# Critical thickness and effective misfit of a relaxed ferroelectric film

A film grown on a thick substrate with a different lattice parameter is strained in its plane. Misfit dislocations at the interface can relieve part of this strain. This page derives the thickness $h_c$ at which they first lower the energy, the strain that remains in a thicker film, and the effective substrate parameter that carries this strain down to the temperature where the ferroelectric properties are wanted.

## Premises and conventions

1. Film and substrate are isotropic, linear elastic solids with the same shear modulus $\mu$ and Poisson ratio $\nu$. The substrate is semi-infinite, so its mean strain is zero.
2. The in-plane lattices are square nets. At temperature $T$ the substrate has parameter $a_s(T)$, and the stress-free film has the pseudocubic parameter $a_f(T)$.
3. The signed misfit strain at the growth temperature $T_G$ is
$$u_s=\frac{a_s(T_G)-a_f(T_G)}{a_f(T_G)},\qquad f=|u_s|\ll 1,\qquad s=\operatorname{sign}u_s .$$
A film under compression has $s=-1$.
4. The dislocations are straight edge dislocations in the interface. They form two orthogonal arrays of equal spacing $S$. The Burgers vector lies in the interface, perpendicular to the line, with length $b=a_f(T_G)$.
5. The energy of the film is that of its mean strain plus the self-energies of the dislocation lines. The thickness $h$ is much larger than the dislocation core.
6. The dislocation density reaches equilibrium at $T_G$ and is frozen during cooling.

## Step 1: mean strain and dislocation spacing

Between neighbouring dislocations of one array there are $N_s$ substrate cells and $N_f=N_s+s$ film cells. For a compressed film this means one film plane fewer. Both sets of cells span the same length $S=N_sa_s$, so the mean in-plane parameter of the film is

$$a^*=a_s\frac{N_s}{N_s+s},\qquad a^*-a_s=-s\,\frac{a_s a^*}{S}.$$

Divide the second equation by $a_f$. Since $a_s$ and $a^*$ differ from $a_f$ by terms of order $f$, the factor $a_sa^*/a_f$ equals $b$ to leading order. Write the residual strain as $(a^*-a_f)/a_f=s\,\varepsilon$, where $\varepsilon\ge 0$ is its magnitude. Then

$$\varepsilon=f-\frac{b}{S}.$$

Each array relaxes the strain perpendicular to its own lines. Two equal arrays therefore leave an equibiaxial strain.

## Step 2: energy of the strained film

The top surface is free, so $\sigma_{zz}=0$. Hooke's law for equal in-plane stresses $\sigma$ reads $\varepsilon=\sigma(1-\nu)/Y$, with Young's modulus $Y=2\mu(1+\nu)$. Hence

$$\sigma=M\varepsilon,\qquad M=\frac{2\mu(1+\nu)}{1-\nu}.$$

Two in-plane directions each contribute $\tfrac12\sigma\varepsilon$ to the energy density. The film energy per unit area is therefore $Mh\varepsilon^2$.

## Step 3: energy of one dislocation below a free surface

Let $y$ be the depth below the film surface and $x$ the in-plane coordinate along the Burgers vector. The dislocation line runs through $(0,h)$. Consider a compressed film, where a half-plane is missing on the film side. For a film under tension all dislocation stresses change sign, and the self-energy is unchanged because it is quadratic in them.

In an infinite solid, the Volterra solution for this edge dislocation follows from the Airy stress function

$$\chi_\infty=-D\,(y-h)\ln r_1,\qquad D=\frac{\mu b}{2\pi(1-\nu)},\qquad r_1^2=x^2+(y-h)^2,$$

with $\sigma_{xx}=\partial_y^2\chi$, $\sigma_{yy}=\partial_x^2\chi$ and $\sigma_{xy}=-\partial_x\partial_y\chi$.

The free surface requires $\sigma_{yy}=\sigma_{xy}=0$ at $y=0$. This is satisfied if $\chi$ and $\partial_y\chi$ both vanish there. With $r_2^2=x^2+(y+h)^2$, take

$$\chi=D\left[-(y-h)\ln\frac{r_1}{r_2}+\frac{2hy(y+h)}{r_2^2}\right].$$

This function has the required properties:

- **It is biharmonic away from the line.** Each term is a harmonic function, or a harmonic function multiplied by a linear function of $y$.
- **It vanishes at the surface.** At $y=0$ one has $r_1=r_2$, and the second term contains the factor $y$.
- **Its normal derivative vanishes at the surface.** The first term contributes $-2Dh^2/(x^2+h^2)$ and the second contributes $+2Dh^2/(x^2+h^2)$.
- **It keeps the Burgers vector.** The terms added to $\chi_\infty$ are singular only at $(0,-h)$, outside the solid. They add no displacement jump.

Now create the dislocation by removing a strip of width $b$ along the plane $x=0$, from the surface down to the core, and drawing the faces together. On this plane two differentiations give

$$\frac{\sigma_{xx}(0,y)}{D}=\frac{1}{h-y}+\frac{1}{h+y}+\frac{2h}{(h+y)^2}-\frac{4h^2}{(h+y)^3}.$$

The traction grows linearly with the closing displacement, so the work is half the product of final traction and displacement. Stop the integral at $y=h-r_0$, where $r_0$ is the core radius. For $r_0\ll h$ the four terms give, in order,

$$\ln\frac{h}{r_0},\qquad \ln 2,\qquad 1,\qquad -\frac32 .$$

Therefore

$$\frac b2\int_0^{h-r_0}\sigma_{xx}\,dy=\frac{\mu b^2}{4\pi(1-\nu)}\left[\ln\frac{2h}{r_0}-\frac12\right].$$

The work done at the core boundary and the energy inside the core do not depend on $h$ in this limit. Together with the constants above they form one core parameter $C$:

$$E=\frac{\mu b^2}{4\pi(1-\nu)}\left[\ln\frac hb+C\right].$$

The elastic calculation fixes the prefactor and the logarithm. The value of $C$ is a model choice, and the Matthews–Blakeslee form used here takes $C=1$.

## Step 4: equilibrium residual strain

An array of parallel lines with spacing $S$ has line length $1/S$ per unit area, so two arrays have $2/S$. Step 1 gives $1/S=(f-\varepsilon)/b$. The total energy per unit area is

$$F(\varepsilon)=Mh\varepsilon^2+\frac{2(f-\varepsilon)}{b}\,E,\qquad 0\le\varepsilon\le f .$$

The upper bound expresses that the dislocation density cannot be negative. The derivative is

$$\frac{dF}{d\varepsilon}=2Mh\varepsilon-\frac{2E}{b}.$$

Because $d^2F/d\varepsilon^2=2Mh>0$, the zero of this derivative is a minimum. It lies at $\varepsilon=E/(Mbh)$. Inserting $E$ and $M$ cancels $\mu$ and $1-\nu$:

$$\boxed{\;\varepsilon_{\rm eq}(h)=\frac{b}{8\pi(1+\nu)h}\left[\ln\frac hb+1\right]\;}$$

This is the strain of the film if it does not exceed $f$. Otherwise $F$ decreases all the way to $\varepsilon=f$, and the equilibrium film has no misfit dislocations.

## Step 5: critical thickness

The change between the two cases occurs at $\varepsilon_{\rm eq}(h_c)=f$:

$$\boxed{\;h_c=\frac{b}{8\pi(1+\nu)f}\left[\ln\frac{h_c}{b}+1\right]\;}$$

The unknown appears on both sides, so the number of solutions must be settled. With $\xi=h/b$,

$$\frac{d}{d\xi}\,\frac{\ln\xi+1}{\xi}=-\frac{\ln\xi}{\xi^2},$$

which is negative for $\xi>1$. The function $(\ln\xi+1)/\xi$ thus falls steadily from 1 at $\xi=1$ to 0 at large $\xi$. For $8\pi(1+\nu)f<1$ there is exactly one solution with $h_c>b$. The same monotonic fall shows that $\varepsilon_{\rm eq}<f$ for every $h>h_c$.

The threshold can also be found from a single dislocation. If one line is introduced into a coherent film, the misfit stress $Mf$ acts across a cut of height $h$ whose faces move by $b$. This releases the energy $Mfbh$ and costs $E$. Setting $Mfbh=E$ gives the same $h_c$. 

## Step 6: effective substrate parameter on cooling

At growth, a film with $h>h_c$ has the mean in-plane parameter

$$a^*(T_G)=a_f(T_G)\,[1+s\,\varepsilon_{\rm eq}(h)].$$

A coherent film on a fictitious substrate with this parameter would have the same mean strain.

On cooling, the frozen dislocation density keeps the integers $N_s$ and $N_f$ fixed. From Step 1, $a^*/a_s=N_s/N_f$ is then independent of temperature, so

$$\boxed{\;a^*(T)=a^*(T_G)\,\frac{a_s(T)}{a_s(T_G)}\;}$$

The effective substrate contracts in proportion to the real one. The effective misfit strain at $T$ is

$$u^*(T)=\frac{a^*(T)-a_f(T)}{a_f(T)} .$$

Let both parameters vary linearly, $a_i(T)=a_i(T_G)[1+\alpha_i(T-T_G)]$ with $i=s,f$. Then

$$1+u^*(T)=[1+s\,\varepsilon_{\rm eq}(h)]\,\frac{1+\alpha_s(T-T_G)}{1+\alpha_f(T-T_G)},$$

and to first order in the small strains

$$u^*(T)\simeq s\,\varepsilon_{\rm eq}(h)+(\alpha_s-\alpha_f)(T-T_G).$$

The first term depends on thickness and tends to zero for large $h$. The second is the thermal mismatch accumulated after growth, which the frozen dislocations do not relieve. For $h\le h_c$ replace $\varepsilon_{\rm eq}$ by $f$; then $a^*(T)=a_s(T)$.

In a thermodynamic potential written for a film clamped to a substrate, $u^*(T)$ takes the place of the coherent misfit strain, with the pseudocubic state $a_f(T)$ as the strain reference.

## Numerical illustration: a $\mathrm{BiFeO_3}$ film on $\mathrm{DyScO_3}$

The system is represented by the isotropic square-net model above. All its material parameters are assumed, so the results belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Film parameter $a_f(T_G)=b$ | 0.398 nm | assumed |
| Substrate parameter $a_s(T_G)$ | 0.3965 nm | assumed |
| Poisson ratio $\nu$ | 0.3 | assumed |
| Film expansion coefficient $\alpha_f$ | 1.1 × 10⁻⁵ K⁻¹ | assumed |
| Substrate expansion coefficient $\alpha_s$ | 10⁻⁵ K⁻¹ | assumed |
| Film thickness $h$ | 60 nm | chosen |
| Growth temperature $T_G$ | 950 K | chosen |
| Final temperature $T$ | 300 K | chosen |

**Misfit.** The signed misfit strain at growth is $u_s=$ −0.377 %. The film is compressed, so $s=-1$.

**Critical thickness.** The solution with $h_c>b$ is $h_c/b=$ 37.6, or $h_c=$ 15.0 nm. The chosen film is thicker, so its equilibrium state contains dislocations.

**Residual strain.** At the chosen thickness $\varepsilon_{\rm eq}=$ 0.122 %. The relaxed fraction $(f-\varepsilon_{\rm eq})/f$ is 67.6 %, and the dislocation spacing is $S=b/(f-\varepsilon_{\rm eq})=$ 156 nm.

**Effective substrate.** At growth $a^*(T_G)=$ 0.39751 nm. At the final temperature the three lattice parameters are:

| Parameter at $T$ | Value (nm) |
|---|---|
| Real substrate $a_s$ | 0.39392 |
| Effective substrate $a^*$ | 0.39493 |
| Stress-free film $a_f$ | 0.39515 |

The effective substrate lies between the real substrate and the stress-free film.

**Effective misfit.** The ratio formula gives $u^*(T)=$ −0.0567 %, and the first-order formula gives −0.0571 %. The thermal term is 0.0650 %. It is positive because $\alpha_s<\alpha_f$ and $T<T_G$, and it offsets part of the residual compression. A coherent film with the same parameters would have a misfit strain of −0.312 % at $T$. In this model, using the real substrate parameter for the relaxed film would overstate the magnitude of the compressive misfit by a factor of 5.49.

The effective misfit strain at the growth temperature of 950 K is compared with that after cooling to 300 K, as a function of film thickness, with the lattice parameters, Poisson ratio and expansion coefficients of the table held fixed. Both curves are flat up to $h_c$ and rise beyond it as dislocations relieve the compression. Only the cooled film crosses zero, so a sufficiently thick film ends up under tension.

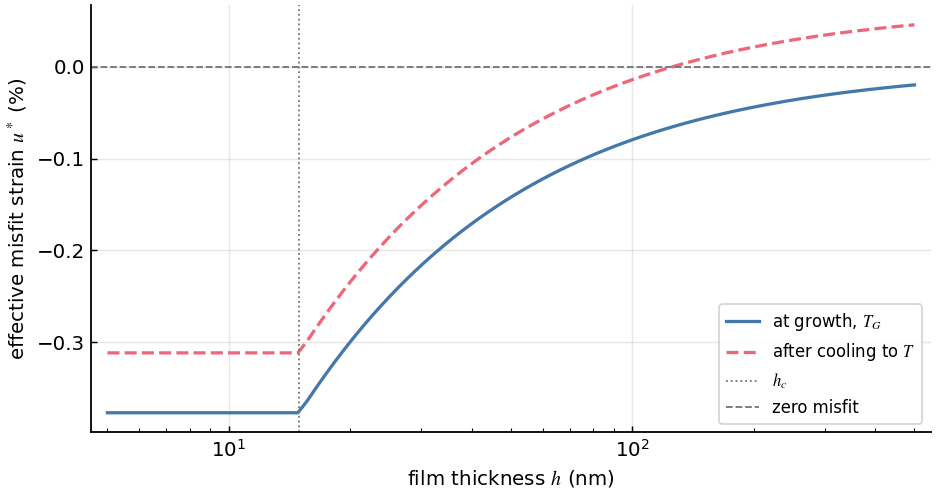

